FROM THE SPHERE TO THE PLANE: THE İNÖNÜ–WIGNER CONTRACTION OF SO(3) TO E(2)

1. Conventions and claims

Angular momentum is measured in units of ħ and written L, which leaves the letter J for Bessel functions. The states |l,m⟩ have integer l, are orthonormal and carry the Condon–Shortley phases. Rotations are active. The rotation exp(−iαLz) exp(−iβLy) exp(−iδLz) has the matrix

D^l_(m′m)(α,β,δ) = exp(−im′α) d^l_(m′m)(β) exp(−imδ),
d^l_(m′m)(β) = ⟨l,m′| exp(−iβLy) |l,m⟩.   (1)

The matrix d is real and orthogonal, and its central element is the Legendre polynomial: d^l_(00)(β) = P_l(cos β). Bessel functions of integer order are defined by

exp[(q/2)(t − 1/t)] = Σ_n J_n(q) tⁿ.   (2)

A sum without stated limits runs over all integers. Replacing t by −1/t gives J_(−n) = (−1)ⁿ J_n, and differentiating with respect to q gives dJ_0/dq = −J_1.

E(2) means here the group of translations and rotations of a plane, without reflections. To compare it with SO(3), let the rotations act on a sphere of radius R, and watch the neighbourhood of the north pole, which lies on the positive z axis.

Stop and predict. Which generator moves the pole along x, and which along y? Include the signs.

A rotation by β about the y axis carries the pole an arc length Rβ toward +x. A rotation about the x axis carries it toward −y. We therefore define

Px = Ly/R,   Py = −Lx/R.   (3)

Then exp(−ixPx) is the rotation by β = x/R about the y axis. The limit to be taken is

λ = l + 1/2 = kR → ∞,   (4)

with the wave number k > 0, the indices m and m′, and all arc lengths held fixed. We write q = kx = λβ.

Now rotate by b/R about y, then by γ about z, then by a/R about y, with a, b > 0. The product is one rotation, with Euler angles α, β, δ, and the composition law of the D matrices reads

Σ_(n=−l…l) d^l_(m′n)(a/R) exp(−inγ) d^l_(nm)(b/R) = D^l_(m′m)(α,β,δ).   (5)

Each route will prove four claims about the limit (4).

(I) [Px,Py] → 0, while [Lz,Px] = iPy and [Lz,Py] = −iPx. These are the commutation relations of E(2).

(II) d^l_(m′m)(x/R) → J_(m−m′)(kx), uniformly for bounded kx.

(III) P_l(cos β) = J_0((l + 1/2)β) + O(λ⁻²) for bounded λβ.

(IV) The law (5) becomes Graf's addition theorem, for integer ν:

J_ν(kw) exp(iνφ) = Σ_p J_(ν−p)(ka) J_p(kb) exp(ipγ),
w exp(iφ) = a + b exp(iγ).   (6)

Here w and φ are the length and direction of a step a along x followed by a step b in the direction γ. We take w > 0, so that φ is defined. Put ν = 0, pair the terms p and −p, and introduce χ = π − γ. Then (6) gives Neumann's theorem:

J_0(kw) = J_0(ka) J_0(kb) + 2 Σ_(p≥1) J_p(ka) J_p(kb) cos pχ,
w² = a² + b² − 2ab cos χ.   (7)

2. Route A: contract the generators, then exponentiate

Step A1. The commutators

Start from [Lx,Ly] = iLz and its cyclic permutations. Substituting (3) gives

[Px,Py] = iLz/R²,   [Lz,Px] = iPy,   [Lz,Py] = −iPx.   (8)

Stop and predict. The largest eigenvalue of Lz grows with R. Does the first commutator still vanish in the limit?

It does: its operator norm is l/R², which is less than k/R. The other two relations do not contain R, so (I) follows.

The translations themselves survive. The operator Px² + Py² = (L² − Lz²)/R² has the eigenvalue k²[1 − (m² + 1/4)/λ²] on |l,m⟩, and this tends to k² at fixed m.

Step A2. The ladder becomes a shift

With L₊ = Lx + iLy and L₋ = Lx − iLy, the ladder element is ⟨l,n+1|L₊|l,n⟩ = √[(l − n)(l + n + 1)].

Stop and predict. Write the product under the root as a difference of two squares. Which combination of l appears?

The product is (l + 1/2)² − (n + 1/2)². The ladder element is therefore λg_n, with

g_n = √[1 − (n + 1/2)²/λ²].   (9)

To compare different l, place all the multiplets in one Hilbert space. It has an orthonormal basis |n⟩ for all integers n, with Lz|n⟩ = n|n⟩, and |l,n⟩ is identified with |n⟩. Set g_n = 0 when |n + 1/2| ≥ λ. Since −iLy = (L₋ − L₊)/2, we have −iLy = λK_l on the multiplet, where

K_l = (1/2) Σ_n g_n ( |n⟩⟨n+1| − |n+1⟩⟨n| ).   (10)

Thus d^l_(m′m)(β) = ⟨m′| exp(qK_l) |m⟩ whenever |m| and |m′| are at most l.

At fixed n, g_n tends to 1. Replacing every g_n by 1 turns K_l into

K = (S − S†)/2,   where S|n⟩ = |n−1⟩.

The shift S is unitary, so S† = S⁻¹, and the two commute. Both K_l and K are bounded and anti-Hermitian, so their exponentials with real q are unitary.

Step A3. Exponentiate the shift

Stop and predict. Compare exp(qK) with (2). Is its element between ⟨m′| and |m⟩ equal to J_(m−m′) or to J_(m′−m)?

The exponential series converges absolutely, and powers of S multiply like powers of t. We may therefore put t = S in (2):

exp(qK) = Σ_n J_n(q) Sⁿ.

The operator Sⁿ takes |m⟩ to |m−n⟩, so the term with n = m − m′ is selected:

⟨m′| exp(qK) |m⟩ = J_(m−m′)(q).   (11)

Step A4. Control the limit

To pass from (11) to (II), we must show that exp(qK_l)|m⟩ approaches exp(qK)|m⟩. Differentiate exp[(q − σ)K_l] exp(σK) with respect to σ and integrate from 0 to q:

exp(qK) − exp(qK_l) = ∫ exp[(q − σ)K_l] (K − K_l) exp(σK) dσ.   (12)

Stop and predict. What power of 1/λ does the factor K − K_l supply?

It supplies the second power. For 0 ≤ y ≤ 1 we have 1 − √(1 − y) ≤ y, and hence

0 ≤ 1 − g_n ≤ (n + 1/2)²/λ².

This also holds where g_n = 0, because the right side is then at least 1. Apply the triangle inequality to the raising and lowering parts of K − K_l. For a vector f with components f_n, it gives

‖(K − K_l) f‖ ≤ λ⁻² √[ Σ_n (|n| + 1/2)⁴ |f_n|² ].

Let (12) act on |m⟩. The leftmost factor of the integrand is unitary and leaves the norm unchanged. The vector f = exp(σK)|m⟩ has components J_(m−n)(σ) by (11). Therefore

‖ exp(qK_l)|m⟩ − exp(qK)|m⟩ ‖ ≤ C_m(q)/λ²,
C_m(q) = ∫ √[ Σ_n (|n| + 1/2)⁴ J_(m−n)(σ)² ] dσ,   (13)

where σ runs from 0 to |q|. The standard bound |J_n(σ)| ≤ (|σ|/2)^|n| / |n|! for real σ makes the sum converge uniformly on this interval. So C_m(q) is finite, independent of l, and bounded for bounded q.

A component of a vector cannot exceed its norm in magnitude. Taking the component along |m′⟩ in (13) proves (II), with an error of at most C_m(q)/λ². The case m = m′ = 0 is (III).

Step A5. The composition law

Write U_l(x) = exp(kxK_l) and U(x) = exp(kxK). Both sides of (5) equal

⟨m′| U_l(a) exp(−iγLz) U_l(b) |m⟩.

This is the scalar product of U_l(−a)|m′⟩ with exp(−iγLz) U_l(b)|m⟩. By (13) both vectors converge in norm, so their scalar product tends to

G = ⟨m′| U(a) exp(−iγLz) U(b) |m⟩.

We evaluate G in two ways, one for each side of (5). First insert the basis |n⟩ between the factors and use (11). With ν = m − m′ and p = m − n,

G = Σ_n J_(n−m′)(ka) exp(−inγ) J_(m−n)(kb)
  = exp(−imγ) Σ_p J_(ν−p)(ka) J_p(kb) exp(ipγ).   (14)

Stop and predict. To multiply the operators first, move exp(−iγLz) to the right. What happens to S?

Since S lowers Lz by one, exp(−iγLz) S exp(iγLz) = S exp(iγ). The operator K becomes

Q(γ) = [S exp(iγ) − S† exp(−iγ)]/2.

The operators Q for different angles commute, so their exponents add. By the definition of w and φ in (6), aQ(0) + bQ(γ) = wQ(φ). Hence

U(a) exp(−iγLz) U(b) = exp[kwQ(φ)] exp(−iγLz).

Putting t = S exp(iφ) in (2) now gives G = exp(−imγ) J_ν(kw) exp(iνφ). Equate this with (14) and cancel exp(−imγ). The result is (6), which proves (IV).

3. Route B: contract the finite rotations

Step B1. Rotations as maps of a complex coordinate

This route starts from the action of rotations on a two-component spinor (ξ, η). With c = cos(β/2) and s = sin(β/2), a rotation by β about y sends it to (cξ − sη, sξ + cη). A rotation by γ about z multiplies ξ by exp(−iγ/2) and η by exp(iγ/2).

The point with polar angle θ and azimuth ω corresponds to ξ = cos(θ/2), η = exp(iω) sin(θ/2). Label it by the stereographic coordinate

ζ = 2Rη/ξ = 2R tan(θ/2) exp(iω).

At fixed arc length Rθ, the modulus of ζ tends to that arc length. The rotation about z sends ζ to exp(iγ)ζ. The rotation by x/R about y sends it to

M_x(ζ) = (ζ + 2RT) / (1 − Tζ/(2R)),   T = tan[x/(2R)].   (15)

Stop and predict. What does this map become as R → ∞ at fixed x and ζ?

Since 2RT → x and T/R → 0, it becomes the translation ζ → ζ + x. The map and its derivative converge uniformly for bounded ζ. A quarter turn about z takes the y axis to the −x axis, so exp(−iyPy) acts as ζ → iM_y(−iζ). This becomes the translation ζ → ζ + iy.

Differentiating the three maps at zero parameter gives their velocity fields:

Vx = 1 + ζ²/(4R²),   Vy = i[1 − ζ²/(4R²)],   Vz = iζ.

Define the bracket {V,W} = V dW/dζ − W dV/dζ. Direct substitution gives

{Vx,Vy} = −Vz/R²,   {Vz,Vx} = −Vy,   {Vz,Vy} = Vx.   (16)

A motion acts on a wave function through the inverse map, so its generator is −i times the derivative along its velocity field. The commutator of two generators is then −i times the generator belonging to the bracket. Thus (16) gives [Px,Py] = iLz/R², [Lz,Px] = iPy and [Lz,Py] = −iPx. On any bounded region the first bracket tends to zero, which proves (I).

Step B2. An integral for the d matrix

Let u and v denote the spin-up and spin-down basis states. The multiplet l is the symmetric product of 2l spinors. Its Condon–Shortley basis is represented by the monomials

|l,m⟩ = u^(l+m) v^(l−m) / √[(l + m)! (l − m)!].

The rotation about y sends u to cu + sv and v to cv − su. Expanding the rotated monomial in the basis gives

(cu + sv)^(l+m) (cv − su)^(l−m) = Σ_(m′=−l…l) [d^l_(m′m)(β)/N] u^(l+m′) v^(l−m′),
N = √[ (l + m′)! (l − m′)! / ((l + m)! (l − m)!) ].   (17)

Stop and predict. How can one coefficient be extracted without multiplying out the powers?

Divide by u^(l+m) v^(l−m) and set v/u = exp(iτ). The term m′ on the right then carries the factor exp[i(m − m′)τ], so it is a Fourier component. Write Av for the average over τ from 0 to 2π. Then

d^l_(m′m)(β) = N Av{ [c + s exp(iτ)]^(l+m) [c − s exp(−iτ)]^(l−m) exp[−i(m − m′)τ] }.   (18)

Step B3. Large powers become an exponential

Put β = q/λ. Then c = 1 + O(λ⁻²) and s = q/(2λ) + O(λ⁻³).

Stop and predict. Each square bracket in (18) is close to 1 and is raised to a power close to λ. What is the limit of the product of the two powers?

Take logarithms:

(l + m) ln[c + s exp(iτ)] = (q/2) exp(iτ) + O(1/λ),
(l − m) ln[c − s exp(−iτ)] = −(q/2) exp(−iτ) + O(1/λ).

The sum is iq sin τ + O(1/λ), so the product tends to exp(iq sin τ). The remainders are uniform in τ and in bounded q, which allows the limit to be taken under the average.

After cancellation, N² is a ratio of two products of |m − m′| factors each. Every factor is l plus a fixed integer, so N = 1 + O(1/λ). Finally, setting t = exp(iτ) in (2) and extracting a Fourier coefficient gives Bessel's integral,

J_ν(q) = Av{ exp(iq sin τ − iντ) }.   (19)

The limit of (18) is this integral with ν = m − m′, which proves (II).

Step B4. Why l + 1/2

For m = m′ = 0 we have N = 1, and the two brackets in (18) multiply to c² − s² + 2ics sin τ. Hence

P_l(cos β) = Av{ (cos β + i sin β sin τ)^l }.   (20)

For this step leave the shift open: put Λ = l + κ with a fixed real κ, and q = Λβ. The expansion

ln(cos β + i sin β sin τ) = iβ sin τ − (β²/2) cos²τ + O(β³),

multiplied by l = Λ − κ, turns the integrand of (20) into

exp(iq sin τ) [ 1 − (iκq sin τ + (q²/2) cos²τ)/Λ + O(Λ⁻²) ].

Stop and predict. For which κ does the term in 1/Λ average to zero at every q? Try differentiating exp(iq sin τ) twice with respect to τ.

The second derivative is −(iq sin τ + q² cos²τ) exp(iq sin τ), and the derivative of a periodic function has zero average. By (19), the average of iq sin τ exp(iq sin τ) is q dJ_0/dq = −qJ_1(q). The average of q² cos²τ exp(iq sin τ) must therefore be +qJ_1(q). It follows that

P_l(cos β) = J_0(q) + (κ − 1/2) q J_1(q)/Λ + O(Λ⁻²).   (21)

The first-order term vanishes for κ = 1/2, which proves (III).

Step B5. The composition law

Begin with the Euler angles on the right of (5), taking 0 ≤ β ≤ π. The rotation can be written as a map of ζ in two ways:

M_a( exp(iγ) M_b(ζ) ) = exp(iα) M_(Rβ)( exp(iδ) ζ ).

Stop and predict. Compare the values and the derivatives at ζ = 0. What do Rβ, α and δ tend to?

The left side tends to a + exp(iγ)(b + ζ). Its value at zero tends to w exp(iφ), and its derivative to exp(iγ). By (15), the right side has the value 2R tan(β/2) exp(iα) and the derivative exp[i(α + δ)]/cos²(β/2). Therefore

Rβ → w,   α → φ,   δ → γ − φ,

with the angles taken modulo 2π. The convergence in Step B3 is uniform, so it applies to the varying argument λβ → kw. With ν = m − m′, the right side of (5) tends to

exp(−im′φ) J_ν(kw) exp[−im(γ − φ)] = exp(−imγ) J_ν(kw) exp(iνφ).

On the left of (5), each term with fixed n tends to J_(n−m′)(ka) exp(−inγ) J_(m−n)(kb).

Stop and predict. The number of terms grows with l. What prevents the terms with large |n| from leaving a finite contribution?

Normalisation prevents it. The squares in each row and each column of d sum to 1. Parseval's theorem applied to (19) gives Σ_n J_n(q)² = 1 as well, because exp(iq sin τ) has modulus 1.

Given ε > 0, choose n₀ so that the terms with |n| ≤ n₀ contribute more than 1 − ε to both Σ_n J_(n−m′)(ka)² and Σ_n J_(m−n)(kb)². These are finitely many terms, so for large l the same inequalities hold for the corresponding row and column of d. The remaining squares then sum to less than ε. By the Cauchy–Schwarz inequality, the part of (5) with |n| > n₀ is less than ε in magnitude, and so is that part of the Bessel series.

Since ε is arbitrary, the limit may be taken term by term. Setting p = m − n and cancelling exp(−imγ) gives (6), which proves (IV).

4. What each route assumes

Both routes assume the conventions (1) to (3), the composition law (5) and the limit (4), with fixed indices and bounded arguments ka, kb and kx.

Stop and predict. Does (II) survive if R grows at fixed l? Does it survive if m = m′ = l grows along with R?

At fixed l, the angle x/R tends to zero and d tends to the unit matrix. The translations then act trivially, so a nonzero k requires l to grow in proportion to R.

For m = m′ = l, equation (18) gives d^l_(ll)(β) = [cos(β/2)]^(2l). At β = q/λ this tends to 1, whereas J_(m−m′)(q) is J_0(q). The premise of fixed indices therefore cannot simply be dropped.

The shift by 1/2 does not affect the limit (II). Choosing l = kR instead changes λβ from kx to kx[1 + 1/(2l)], and uniform convergence gives the same Bessel function. The shift does decide the order of the error, as (21) shows.

Route A assumes the commutation relations and the ladder elements of a unitary multiplet. It identifies states of equal m in different multiplets, which gives a meaning to convergence in norm. From analysis it takes the operator exponential and the factorial bound on J_n. It uses neither a coordinate on the sphere nor the Euler angles of a product. Its estimate (13) is of order λ⁻² for a whole column of d, and the addition theorem follows because the limiting translations commute.

Route B assumes the spinor form of a rotation and the construction of a multiplet as a symmetric product. It keeps ζ bounded, which confines attention to a shrinking range of polar angles about the pole. From analysis it takes Taylor expansion, Fourier coefficients, Parseval's theorem and the Cauchy–Schwarz inequality. It needs w > 0 for the convergence of α, and it uses no ladder element. Its estimate is O(1/λ) for a general element and O(λ⁻²) for P_l. The addition theorem follows because the Euler angles tend to the length and directions of a plane triangle.

5. Two worked checks

The order of the error

Take λβ = q = 3, for which J_0(q) = −0.2601. The Legendre polynomials give:

l ; P_l(cos β) ; λ²[P_l − J_0(λβ)] ; λ[P_l − J_0(lβ)]
5 ; −0.2681 ; −0.243 ; −0.625
10 ; −0.2622 ; −0.239 ; −0.570
20 ; −0.2606 ; −0.238 ; −0.540

The entries of the third column are smaller in magnitude than the bound C_0(q) = 10.0 from (13). By (21) with κ = 0, the last column tends to −qJ_1(q)/2 = −0.509.

With the shift by 1/2, the scaled error λ[P_l − J_0(λβ)] shrinks toward zero as l grows, while the unshifted λ[P_l − J_0(lβ)] approaches the curve −qJ_1(q)/2 predicted by (21). The figure shows both errors against q = λβ, for l = 5 and l = 20.

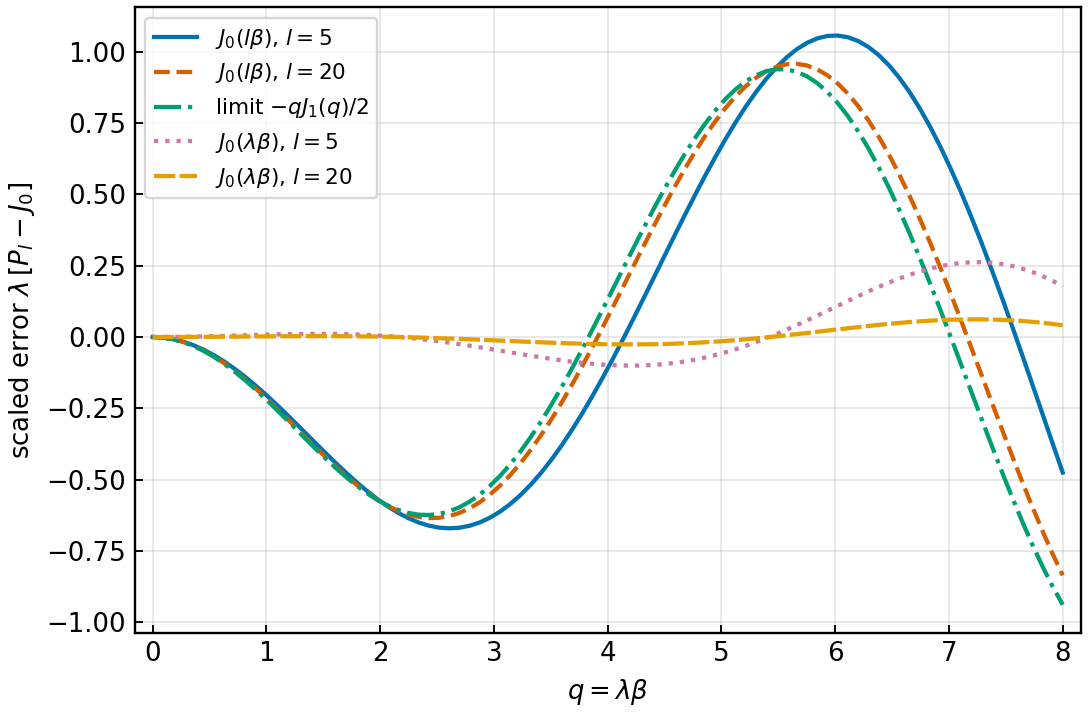

A circular corral in a semiconductor channel

Take as a model one electron in a two-dimensional channel with an isotropic parabolic band. Its effective mass μ is assumed to be 0.2 electron masses. A hard circular wall of assumed radius ρ = 10 nm confines it.

First place the model on a sphere, with Hamiltonian ħ²L²/(2μR²). Let θ_l be the smallest positive zero of P_l(cos θ), and choose R = ρ/θ_l, so that the wall lies at arc distance ρ from the pole. Then P_l(cos θ) vanishes at the wall and has no node inside, so it is the ground state of the cap. Its energy is

E_l = ħ² l(l + 1) θ_l² / (2μρ²).

Stop and predict. What are the energy and the wave function of the flat corral?

By (III), λθ_l tends to the first zero of J_0, which is j = 2.4048. Since l(l + 1)/λ² → 1, the limit is

E = ħ²j²/(2μρ²),   ψ(r) = J_0(kr),   k = j/ρ,

where r is the distance from the centre and ψ is scaled to 1 there. The model has k = 0.240 nm⁻¹ and E = 11.017 meV. The cap with l = 10 has R = 43.7 nm and E_l = 10.984 meV.

Now draw a circle of radius b = 3 nm about a point at distance a = 4 nm from the centre. It lies inside the wall, since a + b < ρ.

Stop and predict. What is the average of ψ around this circle?

A point of the circle lies at the distance w of (7) from the centre. Averaging (7) over χ removes every term with p ≥ 1. The average is therefore J_0(ka) J_0(kb), which is 0.683 for this model.